Trap depth and energy from onset voltages of both polarities

The onset voltages of trap-assisted current, taken once for each polarity, fix two unknowns of a single trap: its depth in the film and its energy. Depth here means the distance x from a chosen electrode.

1. Premises and conventions

The film fills the region from 0 to d between two plane, parallel metal electrodes. Electrode 1 is at x = 0 and electrode 2 is at x = d. The trap is at x, with 0 < x < d, and its fractional depth is s = x/d. The elementary charge q is positive, so an electron has charge −q. The derivation uses these premises.

(a) The film has uniform permittivity and no space charge. The electrodes are made of the same metal with equal interface barriers, so there is no built-in voltage. The whole applied voltage falls across the film.

(b) The trap has one electron state, which is empty or holds one electron. Its level is sharp. At zero bias the level lies at Eₜ relative to the common Fermi level, with Eₜ > 0. Any image-charge contribution is contained in Eₜ and does not depend on bias.

(c) Electrons pass between the trap and each electrode by elastic tunnelling, in two successive steps. The rate constants γ₁ and γ₂ are positive and may depend on voltage.

(d) Each electrode has its own Fermi distribution, and the onset is defined in the limit of zero temperature. It is the voltage magnitude that separates zero from non-zero current through the trap. Current that bypasses the trap is not counted.

V₁ is the onset magnitude when electrons are injected from electrode 1, which is then the negative electrode. V₂ is the onset magnitude when they are injected from electrode 2.

2. Current through the trap

Let p be the probability that the trap is occupied, and let f₁ and f₂ be the occupations of electrode states at the energy of the trap. Electrode 1 fills the trap at the rate γ₁f₁(1 − p) and empties it at the rate γ₁(1 − f₁)p. The difference is the net flow from electrode 1 into the trap:

γ₁f₁(1 − p) − γ₁(1 − f₁)p = γ₁(f₁ − p).

In the same way, the net flow from the trap into electrode 2 is γ₂(p − f₂). In the steady state the two flows are equal:

γ₁(f₁ − p) = γ₂(p − f₂).

Solving for p gives

p = (γ₁f₁ + γ₂f₂)/(γ₁ + γ₂).

Inserting this into γ₁(f₁ − p) gives the electron flow J from electrode 1 to electrode 2:

J = [γ₁γ₂/(γ₁ + γ₂)] (f₁ − f₂).

The factor in square brackets is positive. The trap therefore carries current if and only if f₁ and f₂ differ.

Let ε₁ and ε₂ be the energy of the trap level measured from the Fermi levels of electrodes 1 and 2. With Boltzmann constant k and temperature T, the occupations are

fⱼ = 1/[exp(εⱼ/kT) + 1], j = 1, 2.

As T → 0, fⱼ tends to 0 for εⱼ > 0 and to 1 for εⱼ < 0. Current thus flows when the trap level lies between the two Fermi levels, and vanishes when it lies above both or below both.

3. Shift of the trap level with bias

Without space charge and with uniform permittivity, Poisson's equation reduces to d²φ/dx² = 0, so the electrostatic potential φ is linear in x.

For injection from electrode 1 with voltage magnitude V, set φ(0) = 0 and φ(d) = V. Then φ(x) = Vs. The potential energy of an electron at the trap changes by −qVs relative to electrode 1, while the Fermi level of electrode 2 lies qV below that of electrode 1. Hence

ε₁ = Eₜ − qVs,
ε₂ = Eₜ − qVs + qV = Eₜ + qV(1 − s).

For injection from electrode 2, the distance from the injecting electrode to the trap is d − x, and its fraction of the film is 1 − s. The same argument with the electrodes exchanged gives

ε₂ = Eₜ − qV(1 − s),
ε₁ = Eₜ + qVs.

4. The two onset conditions

Take injection from electrode 1. Since Eₜ > 0 and 0 < s < 1, ε₂ is positive at every V ≥ 0, and f₂ = 0 in the limit of zero temperature. The level starts above the Fermi level of electrode 1 and falls relative to it as V grows. It crosses that Fermi level when ε₁ = 0. Below the crossing both occupations vanish and J = 0. Above it f₁ = 1, f₂ = 0 and J > 0. The onset is therefore given by

qV₁s = Eₜ. (1)

For injection from electrode 2, ε₁ stays positive and the crossing occurs at ε₂ = 0:

qV₂(1 − s) = Eₜ. (2)

In both polarities, the part of the voltage that falls between the injecting electrode and the trap must supply the same energy Eₜ.

5. Solution for depth and energy

Equating the left-hand sides of (1) and (2) and dividing by q gives

V₁s = V₂(1 − s),
s(V₁ + V₂) = V₂.

Both onset magnitudes are positive, so division by their sum is allowed:

x/d = V₂/(V₁ + V₂). (3)

Substitution into (1) gives

Eₜ = qV₁V₂/(V₁ + V₂). (4)

Any two positive onsets give 0 < s < 1 and Eₜ > 0, in agreement with the premises. The solution is unique because (1) and (2) are two linear equations for s and Eₜ/q whose determinant has the magnitude V₁ + V₂, which is not zero.

Equation (3) also shows which electrode is nearer. If V₁ < V₂, then s > 1/2, and the trap is nearer to electrode 2. The lower onset belongs to injection from the more distant electrode, because a larger part of the voltage then falls between the injector and the trap.

6. Role of the sign of the trap energy

The premise Eₜ > 0 selects one of two solutions. Suppose instead that the level lies below the common Fermi level at zero bias, and write Eₜ = −G with G > 0. For injection from electrode 1, ε₁ = −G − qVs is negative at every V ≥ 0, so f₁ = 1. Current starts when the level rises above the Fermi level of electrode 2, which happens at ε₂ = −G + qV(1 − s) = 0. With the same step for the other polarity, the conditions are

qV₁(1 − s) = G,
qV₂s = G.

Their solution is

x/d = V₁/(V₁ + V₂), G = qV₁V₂/(V₁ + V₂). (5)

Comparison with (3) and (4) shows that the two solutions have the same distance in energy from the Fermi level, and that their positions are mirror images about the middle of the film. The two onset voltages alone do not distinguish them; the sign of Eₜ has to be known independently.

7. Effect of reading errors

Let each onset be known to within ±δ, with δ smaller than both V₁ and V₂. The derivatives of (3) are

∂s/∂V₁ = −V₂/(V₁ + V₂)²,
∂s/∂V₂ = V₁/(V₁ + V₂)².

The fractional depth falls with V₁ and rises with V₂ throughout the allowed range. Its largest value is therefore reached at V₁ − δ and V₂ + δ, and its smallest at V₁ + δ and V₂ − δ. In both cases the sum of the voltages is unchanged, so the depth lies in the interval

x = d(V₂ ± δ)/(V₁ + V₂). (6)

The derivatives of (4) are

∂Eₜ/∂V₁ = qV₂²/(V₁ + V₂)² = qs²,
∂Eₜ/∂V₂ = qV₁²/(V₁ + V₂)² = q(1 − s)².

Both are positive. The limits of the energy are thus reached when both readings are shifted in the same direction:

Eₜ(±) = q(V₁ ± δ)(V₂ ± δ)/(V₁ + V₂ ± 2δ), (7)

with either all upper or all lower signs.

8. Numerical illustration

A TiN/HfO₂/TiN stack with a film thickness of 5 nm is treated as a model system that satisfies premises (a) to (d). The given onset magnitudes are V₁ = 1.0 V for injection from the electrode at x = 0 and V₂ = 1.5 V for injection from the electrode at x = d.

Equation (3) gives x/d = 0.600, and hence a depth x = 3 nm from electrode 1. The distance from electrode 2 is 2 nm. Equation (4) gives Eₜ = 0.600 eV above the common Fermi level at zero bias.

The voltage between injector and trap at onset is V₁s = 0.600 V in the first polarity and V₂(1 − s) = 0.600 V in the second. The two values agree, as (1) and (2) require.

A trap level above the common Fermi level is compared with one below it in the figure, where each line shows the values of Eₜ that one onset alone allows at each fractional depth, with V₁ = 1.0 V and V₂ = 1.5 V held fixed. The lines for the two onsets cross at s = 0.600 and Eₜ = 0.600 eV for the level above, and at s = 0.400 and Eₜ = −0.600 eV for the level below. The two crossings are equally far from the Fermi level and lie at mirror-image depths, so the sign of Eₜ decides between them.

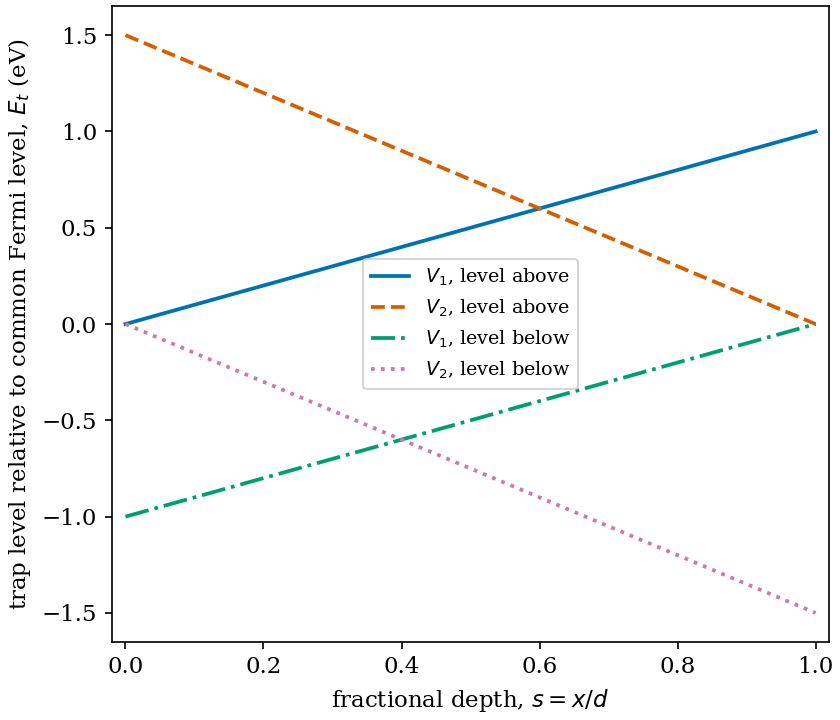

For an assumed reading error δ = 0.05 V, equation (6) gives a depth between 2.90 nm and 3.10 nm, and equation (7) gives an energy between 0.574 eV and 0.626 eV. Within the model, the trap is therefore nearer to electrode 2 over the whole error interval.